Infiltration depth from two basis functions: titanium tetrachloride in a model polyamide film

When titanium tetrachloride vapour infiltrates a polymer film, each molecule that enters is either bound at a reactive site or still mobile between the surface and the reaction front. The mobile part is the stored precursor. Two functions of position describe it completely under the premises below, and they fix how deep the front goes.

1. Premises and conventions

The film surface is at x = 0 and depth x is positive into the film. C(x,t) is the number of mobile precursor molecules per volume of film. Bound molecules are counted separately.

- From t = 0 on, the concentration just inside the surface is held at Cs.
- Before exposure the film holds no precursor and all its sites are empty.
- The film has N sites per volume. Each binds one molecule, instantly and irreversibly.
- The diffusion coefficient D is constant, and the film does not swell.
- The front, at depth X(t), has not yet reached the substrate.

Instant binding makes the front sharp. All sites are filled behind it, and all are empty ahead of it. Mobile precursor therefore exists for 0 < x < X, where

∂C/∂t = D ∂²C/∂x², with C(0,t) = Cs and C(X,t) = 0.

While the front advances by dX, it fills N dX sites per area. The diffusive flux arriving at the front supplies these molecules:

N dX/dt = −D ∂C/∂x at x = X.

2. The two-function model

Look for a profile that depends on the scaled depth η = x/(2√(Dt)), and write C = f(η). The diffusion equation becomes

f″ + 2η f′ = 0.

Hence f′ is proportional to exp(−η²), and the solutions are

f(η) = A + B erf(η).

The basis consists of the constant 1 and the error function erf(η). For C to vanish at the front at all times, the front must sit at a fixed scaled depth λ, so X = 2λ√(Dt). The two boundary conditions are then two linear equations:

A = Cs
A + B erf(λ) = 0

Their solution is A = Cs and B = −Cs/erf(λ). Neither coefficient is zero, so both basis functions are needed. The profile is

C = Cs [1 − erf(η)/erf(λ)].

3. The front balance fixes λ

The flux arriving at the front is

−D ∂C/∂x at X = Cs √(D/(πt)) exp(−λ²)/erf(λ).

The front speed is dX/dt = λ√(D/t). Putting both into the front balance cancels the time and D:

√π λ exp(λ²) erf(λ) = Cs/N, with X = 2λ√(Dt).

For λ > 0 the left side is a product of positive factors, none of which decreases. It rises from zero without bound, so each ratio Cs/N > 0 gives one λ.

The equation is explicit when read from λ to Cs/N. Take a front found at X = √(Dt), which means λ = 1/2. Then

Cs/N = (√π/2) exp(1/4) erf(1/2) = 0.5923.

4. Comparison with a general balance

The following check does not assume a scaled profile. Multiply the diffusion equation by x and integrate from 0 to X. Because C(X,t) = 0, the moving upper limit adds no term, and integration by parts gives

d/dt ∫ x C dx = D X (∂C/∂x at X) + D Cs.

By the front balance, the first term on the right is −N X dX/dt. Integrating over time from X = 0 gives

N X²/2 + ∫ x C dx = D Cs t.

This holds for any profile that obeys the premises. Inserting the two-function profile gives

∫ x C dx = D Cs t [1 − 2λ exp(−λ²)/(√π erf(λ))].

With X² = 4λ²Dt, the general balance then reduces to the same equation for λ as in section 3.

The balance also shows what storage does. The integral is positive, so

X < X₀, where X₀ = √(2 D Cs t/N).

A lower bound follows from the shape of the profile. Since f′ < 0, the equation f″ = −2η f′ gives f″ > 0 behind the front. The profile therefore lies below the straight line Cs(1 − x/X), for which the integral is Cs X²/6. Hence

X > √(2 D Cs t/(N + Cs/3)).

Dividing both bounds by X₀ gives

1/√(1 + Cs/(3N)) < X/X₀ < 1.

As Cs/N tends to zero, the lower bound tends to 1. This proves the limit X → √(2 D Cs t/N) for Cs much less than N.

The plot below shows X/X₀ from the front equation of section 3 against Cs/N, together with the two bounds; none of these curves depends on D or t. As Cs/N grows, the front falls further short of the depth without storage, and it stays much closer to the lower bound than to the upper one.

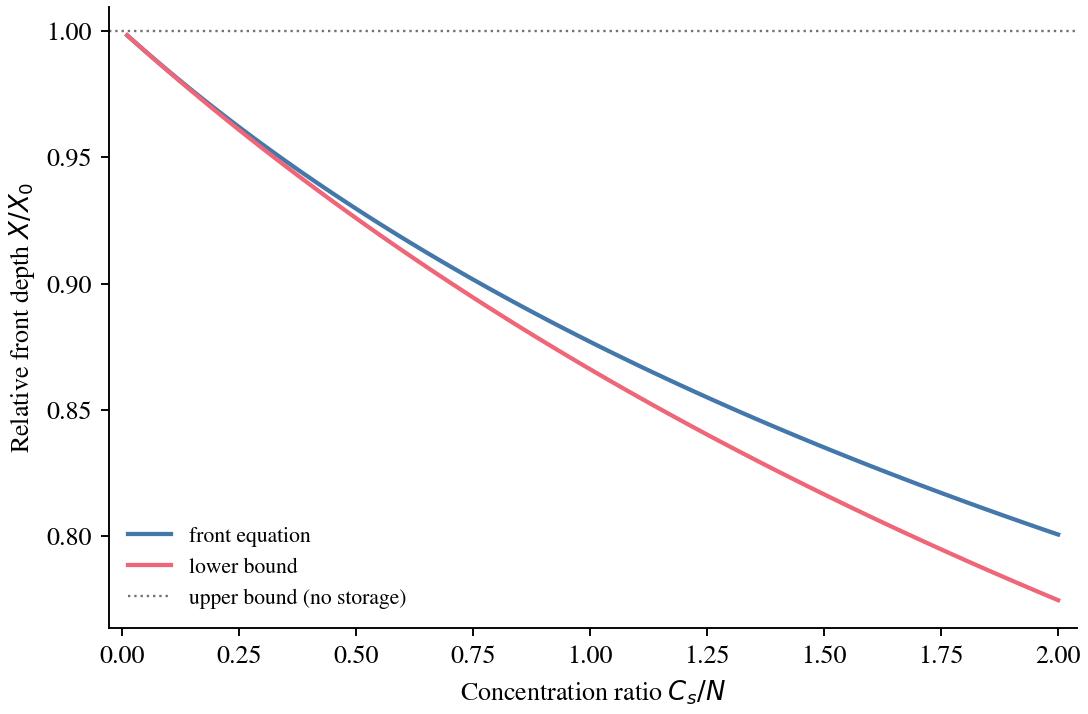

5. Numbers for a model film

Take a film of thickness L = 200 nm and an exposure of 100 s. The assumed model parameters are D = 10⁻¹² cm²/s, Cs = 5 × 10²⁰ cm⁻³ and N = 10²¹ cm⁻³. The results below belong to this model film.

Step 1. The ratio is Cs/N = 0.50.

Step 2. Solving the front equation gives λ = 0.4648.

Step 3. The diffusion length √(Dt) is 100 nm, so the front is at X = 92.96 nm.

Step 4. The formula without storage gives X₀ = 100.0 nm, and the lower bound is 92.58 nm. The computed front lies between them.

The next table varies Cs/N. The first and last ratios are chosen inputs, and the middle one is the model film.

Cs/N | λ | lower bound of X/X₀ | X/X₀
0.05 | 0.1568 | 0.99177 | 0.99182
0.50 | 0.4648 | 0.92582 | 0.92957
2 | 0.8006 | 0.77460 | 0.80060

6. Exposure time and stored precursor

Setting X = L gives the time at which the front reaches the substrate:

t_L = L²/(4λ²D) = 462.9 s.

Without storage the estimate would be N L²/(2 D Cs) = 400.0 s. At that earlier time the front of the model film is at 185.9 nm, short of the substrate. An exposure planned with the simpler formula leaves the deepest sites empty when it ends.

The profile also gives the stored amount. The flux entering at the surface is Cs √(D/(πt))/erf(λ), which is exp(λ²) times the flux arriving at the front. This ratio is the same at every time, so it also holds for the accumulated amounts:

(bound + mobile)/bound = exp(λ²).

The mobile share of all precursor in the film is therefore 1 − exp(−λ²). For the model film it is 19.4 percent at the end of the exposure. A measurement of total uptake during exposure includes this share. Dividing that uptake per area by N gives exp(λ²)X, which is deeper than the front.

7. Working procedure

To predict a depth, form Cs/N, solve √π λ exp(λ²) erf(λ) = Cs/N for λ, and use X = 2λ√(Dt).

To interpret a measured depth with D known, form λ = X/(2√(Dt)) and evaluate the left side of the same equation. The result is Cs/N. The formula without storage would return 2λ² instead. For λ = 1/2 that is 1/2, compared with 0.5923 when storage is included.